# Why does my Gell-Mann–Low ratio diverge for the $2s^2$ state of a Be-like ion?

I switch on the electron repulsion in a four-electron ion with a factor $e^{\varepsilon t}$ and form the Gell-Mann–Low ratio, starting from the hydrogenic configuration $1s^22s^2$. The state $1s^22p^2\,{}^1S$ has the same unperturbed energy, and at first order it enters my ratio with a coefficient proportional to $1/\varepsilon$.

Does the limit $\varepsilon\to0$ exist once all orders are summed? If not, which initial state should I take? And how can the adiabatic theorem apply when the gap closes as $t\to-\infty$?

---

## Answer

Under the premises below, the limit does not exist for your initial state. You have to start from an eigenvector of the perturbation restricted to the degenerate level. Five problems establish this, and two more apply it to your ion.

**Conventions.** Set $\hbar=1$. Let $H_0$ and $V$ be Hermitian operators on a finite-dimensional space, and

$$H(g)=H_0+gV,\qquad g=\lambda e^{\varepsilon t},\qquad t\le0,$$

with $\lambda>0$ and $\varepsilon>0$. Let $E_0$ be a $d$-fold eigenvalue of $H_0$ with projector $P_0$, and put $Q_0=1-P_0$. On this level, the operator $W=P_0VP_0$ has orthonormal eigenvectors $\phi_j$ with eigenvalues $v_j$.

For a normalised $\phi$ in the level, let $\Psi(t)$ solve $i\,d\Psi/dt=H\Psi$ with $e^{iH_0t}\Psi(t)\to\phi$ as $t\to-\infty$. Write $U_\varepsilon\phi=\Psi(0)$. Wherever its denominator is nonzero, the Gell-Mann–Low ratio is

$$R_\varepsilon(\phi)=\frac{U_\varepsilon\phi}{\langle\phi|U_\varepsilon\phi\rangle}.$$

**Premises.**

- **(A) Splitting at first order.** We have $v_1<\dots<v_d$. Likewise, $V$ restricted to any other degenerate level of $H_0$ has distinct eigenvalues.
- **(B) No crossing.** The eigenvalues of $H(g)$ are nondegenerate for $0<g\le\lambda$.

### Problem 1. The pole at first order

*Expand $R_\varepsilon(\phi)$ to first order in $\lambda$ at fixed $\varepsilon$. For which $\phi$ does the pole in $\varepsilon$ cancel?*

**Solution.** The first term of the Dyson series is

$$-i\lambda\int_{-\infty}^0e^{\varepsilon t}e^{i(H_0-E_0)t}\,V\phi\,dt=\lambda\,(E_0-H_0+i\varepsilon)^{-1}V\phi .$$

On the level, the inverse operator equals $1/(i\varepsilon)$. The denominator of the ratio is therefore $1+\lambda\langle\phi|W|\phi\rangle/(i\varepsilon)+O(\lambda^2)$, and division gives

$$R_\varepsilon(\phi)=\phi+\frac{\lambda}{i\varepsilon}\big(W-\langle\phi|W|\phi\rangle\big)\phi+\lambda\,(E_0-H_0+i\varepsilon)^{-1}Q_0V\phi+O(\lambda^2).\tag{1}$$

The term containing $Q_0$ has a finite limit as $\varepsilon\to0$. The pole cancels if and only if $W\phi=\langle\phi|W|\phi\rangle\phi$, that is, when $\phi$ is an eigenvector of $W$.

### Problem 2. The eigenprojectors at vanishing coupling

*Find the limits as $g\to0$ of the eigenprojectors of $H(g)$ that emerge from $E_0$.*

**Solution.** By Rellich's theorem, a Hermitian matrix that depends analytically on a real parameter has eigenvalues $E_k(g)$ and orthonormal eigenvectors $\psi_k(g)$ that can be chosen analytic, including at points of degeneracy. Number them from $k=1$, with the $d$ branches that start at $E_0$ first, and let a prime denote $d/dg$.

For $j\le d$, the vector $\psi_j(0)$ lies in the level. Differentiating $H\psi_j=E_j\psi_j$ at $g=0$ gives

$$(H_0-E_0)\,\psi_j'(0)+\big(V-E_j'(0)\big)\psi_j(0)=0 .$$

Applying $P_0$ removes the first term and leaves $W\psi_j(0)=E_j'(0)\,\psi_j(0)$. By (A), the eigenvectors of $W$ are unique up to phases. With suitable labels and constant phases we thus have $\psi_j(0)=\phi_j$, and

$$E_j(g)=E_0+gv_j+O(g^2),\qquad \lim_{g\to0}|\psi_j(g)\rangle\langle\psi_j(g)|=|\phi_j\rangle\langle\phi_j| .\tag{2}$$

The eigenprojectors of $H_0+gV$ tend to those of $P_0VP_0$. The same argument applies to every other level of $H_0$.

### Problem 3. The motion in the instantaneous basis

*Use $g$ as the time variable, remove the dynamical phases, and find the equation for the remaining amplitudes.*

**Solution.** Since $dg/dt=\varepsilon g$, the Schrödinger equation reads $i\varepsilon g\,\Psi'=H(g)\Psi$. Define $A_{kl}=\langle\psi_k|\psi_l'\rangle$. Normalisation makes $A_{kk}$ imaginary, so multiplying $\psi_k$ by $\exp(-\int_0^gA_{kk}\,ds)$ is an analytic change of phase. It absorbs the geometric phase into $\psi_k$ and sets $A_{kk}=0$, which we adopt.

Now put

$$\Theta_k(g)=E_k(0)\ln\frac g\lambda+\alpha_k(g),\qquad \alpha_k(g)=\int_0^g\frac{E_k(s)-E_k(0)}{s}\,ds .$$

The integrand is analytic at $s=0$, and $g\Theta_k'=E_k$. Inserting $\Psi=\sum_kc_k\,e^{-i\Theta_k/\varepsilon}\psi_k$ cancels the energy terms and gives

$$c_k'=-\sum_{l\ne k}A_{kl}\,e_{kl}\,c_l,\qquad e_{kl}=e^{i(\Theta_k-\Theta_l)/\varepsilon}.\tag{3}$$

The coefficients of this linear system are bounded on the finite interval $0<g\le\lambda$. Each choice of $c_k(0)$ therefore defines a unique solution.

Because $\ln(g/\lambda)=\varepsilon t$ and $\alpha_k(0)=0$, the vector $e^{iH_0t}\Psi$ tends to $\sum_kc_k(0)\psi_k(0)$ as $t\to-\infty$. The initial condition is thus $c_k(0)=\langle\psi_k(0)|\phi\rangle$, and $U_\varepsilon\phi$ exists for every $\varepsilon>0$.

### Problem 4. The adiabatic theorem with a closing gap

*Show that $c_k(\lambda)=c_k(0)+O(\varepsilon)$, although the gaps inside the level vanish at $g=0$.*

**Solution.** The phase factors obey $e_{kl}'=i(E_k-E_l)\,e_{kl}/(\varepsilon g)$. Hence

$$A_{kl}\,e_{kl}=-i\varepsilon B_{kl}\,e_{kl}',\qquad B_{kl}=\frac{g\,A_{kl}}{E_k-E_l}.$$

By (B), $B_{kl}$ is analytic for $0<g\le\lambda$. At $g=0$ there are two cases:

- For branches from different levels, the denominator stays nonzero and $B_{kl}\to0$.
- For branches from the same level, (2) gives $(E_k-E_l)/g\to v_k-v_l$, which is nonzero by (A).

In both cases $B_{kl}$ is analytic at $g=0$ too. This settles your question about the gap: it closes in proportion to $g$, but so does the switching speed $dg/dt=\varepsilon g$, and the two factors cancel.

Integrating (3) by parts gives

$$c_k(\lambda)-c_k(0)=i\varepsilon\sum_{l\ne k}\left(\Big[B_{kl}\,e_{kl}\,c_l\Big]_0^\lambda-\int_0^\lambda e_{kl}\,\big(B_{kl}'c_l+B_{kl}c_l'\big)\,dg\right).$$

Unitarity gives $|c_l|\le1$, and (3) then gives $|c_l'|\le\sum_m|A_{lm}|$. The large bracket is therefore bounded independently of $\varepsilon$, which proves the claim.

For $\phi=\sum_{j\le d}a_j\phi_j$, and with $\alpha_j$ now standing for $\alpha_j(\lambda)$, the result is

$$U_\varepsilon\phi=\sum_{j\le d}a_j\,e^{-i\alpha_j/\varepsilon}\,\psi_j(\lambda)+O(\varepsilon),\qquad \alpha_j=\int_0^\lambda\frac{E_j(g)-E_0}{g}\,dg .\tag{4}$$

### Problem 5. When the ratio converges

*Decide whether $R_\varepsilon(\phi)$ has a limit (a) for $\phi=\phi_j$ and (b) for a superposition of several $\phi_j$.*

**Solution.** (a) Suppose that $\langle\phi_j|\psi_j(\lambda)\rangle\ne0$, which by (2) holds for sufficiently small $\lambda$. The sum in (4) has a single term, and its phase cancels between numerator and denominator:

$$\lim_{\varepsilon\to0}R_\varepsilon(\phi_j)=\frac{\psi_j(\lambda)}{\langle\phi_j|\psi_j(\lambda)\rangle}\equiv R_j .\tag{5}$$

This is an eigenvector of $H_0+\lambda V$. Projecting its eigenvalue equation on $\phi_j$ gives the energy,

$$E_j(\lambda)=E_0+\lambda\langle\phi_j|V|R_j\rangle .$$

(b) Let $a_j$ and $a_k$ be nonzero, with $j<k$. By (A) and (2), $E_k>E_j$ at small $g$, and by (B) this order persists up to $\lambda$. Hence $\alpha_k>\alpha_j$.

Suppose that $R_\varepsilon(\phi)$ had a limit. Since $|\langle\phi|U_\varepsilon\phi\rangle|\le1$, equation (4) shows that the component of this limit along $\psi_j(\lambda)$ would have modulus at least $|a_j|$. The quotient of the components along $\psi_k(\lambda)$ and $\psi_j(\lambda)$ would then converge. But (4) gives

$$\frac{\langle\psi_k(\lambda)|R_\varepsilon(\phi)\rangle}{\langle\psi_j(\lambda)|R_\varepsilon(\phi)\rangle}=\frac{a_k}{a_j}\,e^{-i(\alpha_k-\alpha_j)/\varepsilon}+O(\varepsilon),$$

which keeps circling as $\varepsilon\to0$. So the ratio has no limit: one scalar denominator cannot remove two different divergent phases. The populations $|\langle\psi_j(\lambda)|U_\varepsilon\phi\rangle|^2$ do converge, to $|a_j|^2$.

Conclusion (b) depends on the splitting. For $V=1$, which violates (A) and (B), we have $U_\varepsilon=e^{-i\lambda/\varepsilon}$ and $R_\varepsilon(\phi)=\phi$ for every $\phi$ in the level.

### Problem 6. The matrix $W$ for a Be-like ion

*As an assumed model, take four non-relativistic electrons around a fixed point nucleus of charge $Z$. Find $W$ for the even-parity ${}^1S$ states of the lowest unperturbed level.*

**Solution.** Measure lengths in $a_0/Z$, energies in $Z^2E_h$ and times in $\hbar/(Z^2E_h)$, where $a_0$ is the Bohr radius and $E_h$ the hartree. Then

$$H_0=\sum_i\Big(-\tfrac12\nabla_i^2-\frac1{r_i}\Big),\qquad V=\sum_{i<j}\frac1{r_{ij}},\qquad \lambda=\frac1Z .$$

The lowest level has two electrons with $n=1$ and two with $n=2$, so $E_0=-5/4$. Both operators conserve orbital angular momentum, spin and parity. The configuration $1s^22s2p$ is odd, while $1s^22s^2$ and $1s^22p^2$ each supply one even ${}^1S$ state. Call these $|s^2\rangle$ and $|p^2\rangle$; thus $d=2$.

The normalised reduced radial functions are

$$u_{1s}=2re^{-r},\qquad u_{2s}=\frac{r(2-r)e^{-r/2}}{\sqrt8},\qquad u_{2p}=\frac{r^2e^{-r/2}}{\sqrt{24}} .$$

Let $x$ be the cosine of the angle between the position vectors of the two valence electrons. Their spin singlet multiplies the spatial functions

$$\frac{u_{2s}(r_1)\,u_{2s}(r_2)}{4\pi r_1r_2}\qquad\text{and}\qquad\frac{\sqrt3\,x\;u_{2p}(r_1)\,u_{2p}(r_2)}{4\pi r_1r_2},$$

which fixes the relative sign of the two states.

Expand $1/r_{12}=\sum_\ell K_\ell L_\ell(x)$, where $L_\ell$ is a Legendre polynomial and $K_\ell=r_<^\ell/r_>^{\ell+1}$ contains the smaller and the larger radius. The radial integrals are

$$F^\ell(\mu,\nu)=\iint u_\mu^2(r_1)\,K_\ell\,u_\nu^2(r_2)\,dr_1dr_2,$$

$$G^\ell(\mu,\nu)=\iint u_\mu(r_1)u_\nu(r_1)\,K_\ell\,u_\mu(r_2)u_\nu(r_2)\,dr_1dr_2 .$$

The angular averages $\tfrac12\int_{-1}^1dx$ of $3x^2L_0$, $3x^2L_2$ and $\sqrt3\,xL_1$ are $1$, $2/5$ and $1/\sqrt3$. By the Slater–Condon rules, a valence electron of angular momentum $\ell$ interacts with the closed $1s$ shell through $2F^0-G^\ell/(2\ell+1)$. The core does not enter the off-diagonal element, because the configurations differ in two orbitals. Therefore

$$W_{ss}=F^0(1s,1s)+4F^0(1s,2s)-2G^0(1s,2s)+F^0(2s,2s),$$

$$W_{pp}=F^0(1s,1s)+4F^0(1s,2p)-\tfrac23G^1(1s,2p)+F^0(2p,2p)+\tfrac25F^2(2p,2p),$$

$$W_{sp}=G^1(2s,2p)/\sqrt3 .$$

| Integral | Value |
|---|---|
| $F^0(1s,1s)$ | 0.62500 |
| $F^0(1s,2s)$ | 0.20988 |
| $G^0(1s,2s)$ | 0.02195 |
| $F^0(1s,2p)$ | 0.24280 |
| $G^1(1s,2p)$ | 0.05121 |
| $F^0(2s,2s)$ | 0.15039 |
| $F^0(2p,2p)$ | 0.18164 |
| $F^2(2p,2p)$ | 0.08789 |
| $G^1(2s,2p)$ | 0.08789 |

These give $W_{ss}=$ 1.57100, $W_{pp}=$ 1.77885 and $W_{sp}=$ 0.05074, all independent of $Z$. Your pole is the term $\lambda W_{sp}|p^2\rangle/(i\varepsilon)$ of (1).

### Problem 7. The right and the wrong initial state

*Find the initial states for which the ratio converges. Then sum the ratio for $|s^2\rangle$ to all orders in the assumed two-configuration model, whose space is spanned by $|s^2\rangle$ and $|p^2\rangle$.*

**Solution.** Diagonalising $W$ gives

$$\phi_1=\cos\theta\,|s^2\rangle-\sin\theta\,|p^2\rangle,\qquad \phi_2=\sin\theta\,|s^2\rangle+\cos\theta\,|p^2\rangle,$$

$$\tan2\theta=\frac{2W_{sp}}{W_{pp}-W_{ss}},\qquad v_{1,2}=\frac{W_{ss}+W_{pp}\mp\delta}{2},\qquad \delta=\sqrt{(W_{pp}-W_{ss})^2+4W_{sp}^2}.$$

The values are $\theta=$ 13.01°, $v_1=$ 1.55927, $v_2=$ 1.79058 and $\delta=$ 0.23130.

In the two-configuration model $H(g)=E_0+gW$, so (A) and (B) hold for every $Z$. The Hamiltonians at different times commute, and $U_\varepsilon=e^{-i\lambda W/\varepsilon}$. This is (4) with $\alpha_j=\lambda v_j$ and no remainder. It gives $R_\varepsilon(\phi_j)=\phi_j$, with energies in ordinary units

$$\mathcal E_j=\big(-\tfrac54Z^2+v_jZ\big)E_h .$$

Your state is the superposition $|s^2\rangle=\cos\theta\,\phi_1+\sin\theta\,\phi_2$. With $\zeta=e^{-i\lambda\delta/\varepsilon}$, it evolves into a phase factor times $\cos\theta\,\phi_1+\zeta\sin\theta\,\phi_2$. Hence $R_\varepsilon(s^2)=|s^2\rangle+\rho\,|p^2\rangle$, where

$$\rho=\frac{(\zeta-1)\sin\theta\cos\theta}{\cos^2\theta+\zeta\sin^2\theta}=\frac{\tan2\theta}{2}\left(\frac{\sin^2\theta+\zeta\cos^2\theta}{\cos^2\theta+\zeta\sin^2\theta}-1\right).$$

Since $\delta\sin\theta\cos\theta=W_{sp}$, the first order in $\lambda$ reproduces the pole $\lambda W_{sp}/(i\varepsilon)$.

The summed expression is bounded. Its denominator cannot vanish, because $0<\theta<\pi/4$, and the last fraction has modulus one for $|\zeta|=1$. As $\varepsilon\to0$, the coefficient $\rho$ runs endlessly round a circle in the complex plane. The diameter joins $\rho=0$, reached at $\zeta=1$, to $\rho=-\tan2\theta=$ −0.488, reached at $\zeta=-1$. However slowly you switch, a fraction $\sin^2\theta=$ 0.0507 of the population ends in the upper state.

Compare the first-order pole $\lambda W_{sp}/\varepsilon$ with the summed $|\rho|$ of the two-configuration model, both plotted against $\lambda/\varepsilon$ for $W_{sp}=$ 0.05074 and $\delta=$ 0.23130. They agree for fast switching, $\lambda\delta/\varepsilon\ll1$. For slower switching the first-order term grows without bound, while the sum oscillates between zero and $\tan2\theta=$ 0.488 with period $2\pi/\delta=$ 27.2 and never settles.

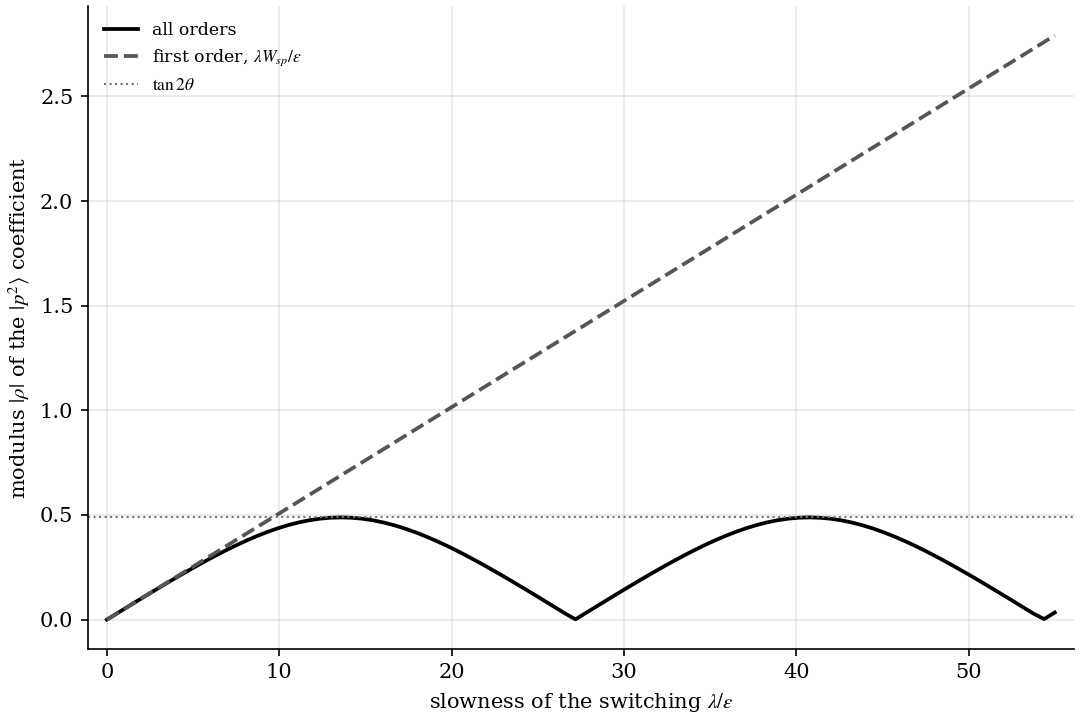

In ordinary units the switching time is $\tau=\hbar/(\varepsilon Z^2E_h)$, and $\zeta=e^{-i(\mathcal E_2-\mathcal E_1)\tau/\hbar}$. The ratio is thus periodic in $\tau$, with period $T=2\pi\hbar/(Z\delta E_h)$. The two-configuration model gives:

| $Z$ | $\mathcal E_1/E_h$ | $\mathcal E_2-\mathcal E_1$ (eV) | $T$ (fs) |
|---|---|---|---|
| 4 | -13.76 | 25.2 | 0.164 |
| 8 | -67.53 | 50.4 | 0.0821 |
| 14 | -223.17 | 88.1 | 0.0469 |

Adding finitely many even ${}^1S$ eigenfunctions from higher levels of $H_0$ changes neither $P_0$ nor $W$. In any such enlarged model that satisfies (A) and (B), Problem 5 shows that the ratio started from $1s^22s^2$ has no limit. For the lower ${}^1S$ state, start instead from $\phi_1$, whose coefficients are 0.9743 on $1s^22s^2$ and −0.2252 on $1s^22p^2$ for every $Z$. Provided $\langle\phi_1|\psi_1(1/Z)\rangle\ne0$, its ratio converges to the eigenvector (5) of $H_0+V/Z$.